# Breakdown of the Einstein relation for high-field ion hopping

## 1. Claim

An ion of charge $q>0$ hops between neighbouring sites a distance $a$ apart along a uniform field $E>0$. Let $v$ be its drift velocity and $D$ its diffusivity along the field. Then

$$\frac{D}{v}=\frac a2\coth\frac{qaE}{2kT}.$$

The Einstein relation $D=\mu kT/q$, with $\mu=v/E$, demands $D/v=kT/(qE)$. The two expressions agree in the limit of low field. At high field $D/v$ tends to $a/2$, a length without temperature or charge in it.

## 2. Premises and conventions

- **Lattice.** The sites form a simple cubic lattice of spacing $a$. The field points along the lattice axis $z$. All sites are equivalent at $E=0$.
- **Hops.** An ion hops to nearest neighbours. A hop along the field changes $z$ by $+a$ and has rate $\Gamma_+$. A hop against it changes $z$ by $-a$ and has rate $\Gamma_-$. Transverse hops leave $z$ unchanged and drop out.
- **Independence.** The rates depend neither on earlier hops nor on other ions. They are constant in time.
- **Field.** $E$ is the field that acts on the ion. The electrostatic energy is $-qEz$.
- **Barrier.** Between two neighbouring sites lies one saddle, at a distance $\theta a$ from the upstream site, with $0<\theta<1$. At $E=0$ its height is $W$. The field shifts the energies of sites and saddle, but not their positions or the attempt frequency $\nu$. The forward barrier stays positive: $\theta qaE<W$.
- **Bath.** The solid has temperature $T$, and the rates have the Arrhenius form.

Longitudinal drift and diffusion are defined by the moments of $z$:

$$v=\frac{d\langle z\rangle}{dt},\qquad D=\frac12\frac{d}{dt}\left(\langle z^2\rangle-\langle z\rangle^2\right).$$

## 3. Rates in the field

Take the upstream site as the origin. The energy shifts are

- upstream site: $0$;
- saddle: $-\theta qaE$;
- downstream site: $-qaE$.

The forward barrier is therefore $W-\theta qaE$. The backward barrier, measured from the downstream site to the same saddle, is $W+(1-\theta)qaE$. Define

$$x=\frac{qaE}{2kT},\qquad \Gamma_0=\nu e^{-W/kT}.$$

The rates become

$$\Gamma_+=\Gamma_0e^{2\theta x},\qquad \Gamma_-=\Gamma_0e^{-2(1-\theta)x}. \tag{1}$$

Their ratio contains neither $W$, nor $\nu$, nor $\theta$:

$$\frac{\Gamma_+}{\Gamma_-}=e^{2x}=e^{qaE/kT}. \tag{2}$$

This is detailed balance for two sites whose energies differ by $qaE$.

## 4. Drift and diffusion from the master equation

Let $P_m(t)$ be the probability that the ion is at $z=ma$, with $P_m(0)=\delta_{m0}$. Gain from both neighbours and loss from the site itself give

$$\frac{dP_m}{dt}=\Gamma_+P_{m-1}+\Gamma_-P_{m+1}-(\Gamma_++\Gamma_-)P_m. \tag{3}$$

The number of longitudinal hops up to time $t$ is Poisson distributed with mean $(\Gamma_++\Gamma_-)t$. Since $|m|$ cannot exceed this number, all moments of $m$ are finite, and the summation index may be shifted.

**First moment.** Multiply (3) by $m$ and sum. In the first gain term replace $m$ by $m+1$, in the second by $m-1$:

$$\frac{d\langle m\rangle}{dt}=\Gamma_+\langle m+1\rangle+\Gamma_-\langle m-1\rangle-(\Gamma_++\Gamma_-)\langle m\rangle=\Gamma_+-\Gamma_-.$$

**Second moment.** The same shifts give

$$\frac{d\langle m^2\rangle}{dt}=\Gamma_+\langle 2m+1\rangle+\Gamma_-\langle -2m+1\rangle
=2(\Gamma_+-\Gamma_-)\langle m\rangle+\Gamma_++\Gamma_-.$$

**Variance.** Subtract $d\langle m\rangle^2/dt=2\langle m\rangle(\Gamma_+-\Gamma_-)$:

$$\frac{d}{dt}\left(\langle m^2\rangle-\langle m\rangle^2\right)=\Gamma_++\Gamma_-.$$

The rates subtract in the mean and add in the variance. With $z=ma$,

$$v=a(\Gamma_+-\Gamma_-),\qquad D=\frac{a^2}{2}(\Gamma_++\Gamma_-). \tag{4}$$

## 5. The ratio

Divide the two parts of (4), then divide numerator and denominator by $\Gamma_-$ and insert (2):

$$\frac Dv=\frac a2\,\frac{\Gamma_++\Gamma_-}{\Gamma_+-\Gamma_-}
=\frac a2\,\frac{e^{2x}+1}{e^{2x}-1}.$$

Multiplication of numerator and denominator by $e^{-x}$ turns the fraction into $\cosh x/\sinh x$:

$$\boxed{\frac Dv=\frac a2\coth x,\qquad x=\frac{qaE}{2kT}} \tag{5}$$

The barrier height, the attempt frequency and the saddle position have cancelled. The ratio needs the hop length and detailed balance, not the absolute rates.

**Low field.** For $x\to0$, $\coth x=1/x+x/3+O(x^3)$. Hence

$$\frac Dv=\frac{kT}{qE}\left[1+\frac{x^2}{3}+O(x^4)\right].$$

**High field.** For $x\gg1$, $\coth x=1+2e^{-2x}+O(e^{-4x})$. Hence $D/v\to a/2$. The premise of a positive barrier requires $W/kT>2\theta x$ at the field considered.

**Between the limits.** Since $d\coth x/dx=-1/\sinh^2x<0$, $D/v$ falls steadily as the field rises at fixed $T$.

The Einstein value $kT/(qE)$ crosses the high-field limit $a/2$ at $x=1$, where the full ratio (5) lies above both by a factor of 1.31. The plot shows $D/v$ in units of $a/2$ against $x$, so that no further parameter has to be fixed. The full ratio follows the Einstein line at low field and levels off at $a/2$ at high field, while the Einstein line keeps falling.

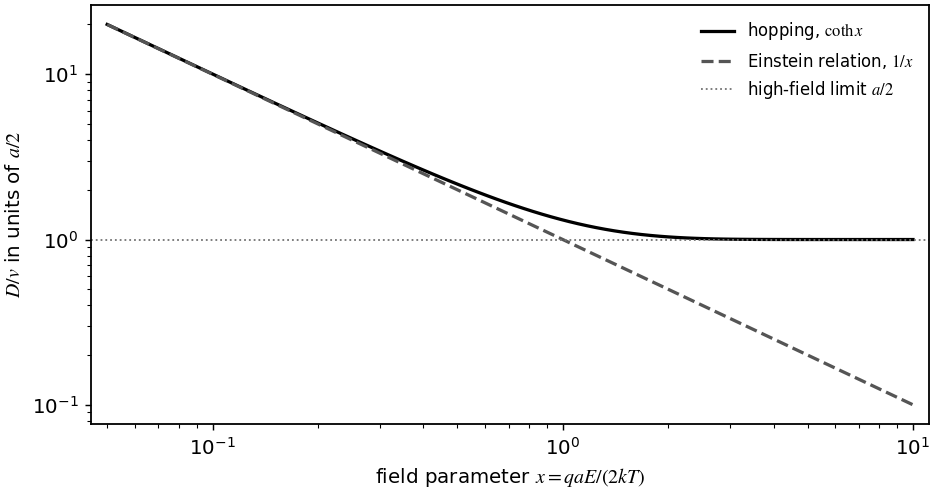

**Meaning of $a/2$.** When backward hops are absent, $z=aN$, where the hop count $N$ is Poisson distributed. Its variance equals its mean. Thus $\mathrm{Var}\,z=a\langle z\rangle$, and half the ratio of variance to mean is $a/2$. The remaining spread comes from the random times of forward hops.

## 6. Size of the breakdown

Compare $D$ with the value that the Einstein relation assigns to it:

$$r=\frac{qD}{\mu kT}=\frac{qE}{kT}\frac Dv=x\coth x. \tag{6}$$

The limit is $r\to1$ for $x\to0$. The slope is

$$\frac{dr}{dx}=\coth x-\frac{x}{\sinh^2x}=\frac{\sinh 2x-2x}{2\sinh^2x}>0,$$

because $\sinh y>y$ for $y>0$. So $r>1$ at every nonzero field: the Einstein relation with $\mu=v/E$ underestimates $D$. At high field $r$ approaches $x$ and grows in proportion to $E$.

### Differential mobility

Replace $v/E$ by the slope $dv/dE$ at fixed $T$. From (1), with $dx/dE=qa/(2kT)$,

$$\frac{kT}{q}\frac{dv}{dE}=\frac a2\frac{dv}{dx}
=a^2\left[\theta\Gamma_++(1-\theta)\Gamma_-\right].$$

Subtract this from $D$ in (4):

$$D-\frac{kT}{q}\frac{dv}{dE}
=a^2\left(\frac12-\theta\right)(\Gamma_+-\Gamma_-)
=\left(\frac12-\theta\right)av. \tag{7}$$

For a saddle midway between the sites, $\theta=1/2$, and $D=(kT/q)\,dv/dE$ holds at every field within the premises. For any other $\theta$ this form fails too once $v\neq0$. The ratio (5) holds in both cases.

## 7. No conflict with the Boltzmann distribution

Let a blocking boundary stop the current, and let $n_m$ be the mean number of ions at site $m$ along a lattice line. Zero net flow across each bond means $\Gamma_+n_m=\Gamma_-n_{m+1}$. With (2),

$$\frac{n_{m+1}}{n_m}=e^{qaE/kT},\qquad n\propto e^{qEz/kT}.$$

The decay length upstream is $kT/(qE)$ at every field, as Boltzmann's law requires for the energy $-qEz$.

The continuum equation gives something else. Let a smooth function $n(z)$ pass through the site values, and let $z$ be the midpoint of a bond. The net number of hops per time across that bond is

$$J=\Gamma_+n(z-a/2)-\Gamma_-n(z+a/2).$$

Expansion to first order in $a$ gives

$$J\approx(\Gamma_+-\Gamma_-)n-\frac a2(\Gamma_++\Gamma_-)\frac{dn}{dz}
=\frac1a\left(vn-D\frac{dn}{dz}\right).$$

Setting this truncated current to zero yields a decay length $D/v$, too long by the factor $r$.

The fault lies in the truncation. The next term in $J$ is $(a^2/8)(\Gamma_+-\Gamma_-)\,d^2n/dz^2$. On the Boltzmann profile $d^2n/dz^2=(2x/a)^2n$, so this term is $x^2/2$ times the drift term. The expansion is justified for $x^2\ll1$, where $r\to1$. At larger $x$ the truncated equation fails for the zero-current profile, while $v$ and $D$ still give the growth of the mean and variance of a spreading cloud.

## 8. Consequence for passage times

The same ratio sets the relative scatter of the time an ion needs to travel a distance $\ell=Na$ downstream. Let the lattice extend without bound upstream.

**One step.** Let $\tau$ be the time of first arrival one site downstream, and $\phi(s)=\langle e^{-s\tau}\rangle$. Write $\Sigma=\Gamma_++\Gamma_-$ and $\Delta=\Gamma_+-\Gamma_->0$. The wait for the first longitudinal hop is exponential with rate $\Sigma$. A forward hop ends the passage. A backward hop leaves two independent steps to cover. Therefore

$$(s+\Sigma)\phi=\Gamma_++\Gamma_-\phi^2. \tag{8}$$

At $s=0$ the roots are $1$ and $\Gamma_+/\Gamma_->1$. Since $\phi(0)$ is a probability, $\phi(0)=1$: arrival is certain. The roots are distinct, so this branch is smooth at $s=0$.

**Mean.** The first derivative of (8) at $s=0$ is $1+\Sigma\phi'=2\Gamma_-\phi'$. As $\Sigma-2\Gamma_-=\Delta$,

$$\langle\tau\rangle=-\phi'(0)=\frac1\Delta.$$

**Variance.** The second derivative at $s=0$ is $2\phi'+\Sigma\phi''=2\Gamma_-(\phi'^2+\phi'')$. Hence

$$\phi''(0)=\frac{2}{\Delta^2}+\frac{2\Gamma_-}{\Delta^3},\qquad
\mathrm{Var}\,\tau=\phi''(0)-\phi'(0)^2=\frac{\Delta+2\Gamma_-}{\Delta^3}=\frac{\Sigma}{\Delta^3}.$$

**$N$ steps.** The total time $t_\ell$ is a sum of $N$ independent copies of $\tau$. Means and variances add:

$$\frac{\mathrm{Var}\,t_\ell}{\langle t_\ell\rangle^2}=\frac{\Sigma}{N\Delta}
=\frac{a}{\ell}\coth x=\frac{2}{\ell}\frac Dv. \tag{9}$$

At low field the right side tends to $2kT/(qE\ell)$, which depends on the voltage $E\ell$ along the path. At high field it tends to $a/\ell$. Because $\coth x>1$, no field within the premises brings the relative standard deviation below $\sqrt{a/\ell}$.

## 9. Illustration: Ag⁺ in a GeSe₂-type layer

**Model.** Independent Ag⁺ ions, $q=e$, hop in a model layer of the GeSe₂ type. The layer is replaced by the lattice of section 2. The hop length $a=$ 0.3 nm is assumed. The thickness is $L=$ 30 nm, the voltage $U=$ 0.3 V and the temperature 300 K. Space charge is left out of the model, so $E=U/L=$ 1.00 × 10⁷ V/m. The results belong to this model.

**Field parameter.** The energy gained per hop is $eaE=$ 3 meV, against $kT=$ 25.9 meV. Thus

$$x=\frac{eaU}{2kTL}= 0.0580.$$

**Ratio.** Equation (5) gives

$$\frac Dv= 2.5881\ \text{nm},\qquad \frac{kT}{eE}= 2.5852\ \text{nm}.$$

The Einstein relation underestimates $D/v$ slightly: $r-1=$ 0.112 %. At this voltage the model layer is in the low-field regime.

**Voltage for a factor of two.** Setting $x\coth x=2$ in (6) gives $x_2=$ 1.92. The voltage across the same layer would have to be

$$U_2=\frac{2x_2kTL}{ea}= 9.90\ \text{V},$$

which is 33.0 times the applied voltage. The energy gained per hop would then be 99.0 meV; a barrier $W$ above this value satisfies $\theta eaE<W$ for every $\theta$ between 0 and 1.

**Passage time.** Continue the lattice upstream at the same field and take a path $\ell=L$. Equation (9) gives a relative standard deviation of 0.415 for the passage time. The high-field floor for this path is $\sqrt{a/L}=$ 0.100. At $U$ the scatter is more than three times this floor: backward hops are nearly as frequent as forward hops, with $\Gamma_-/\Gamma_+=e^{-2x}=$ 0.890.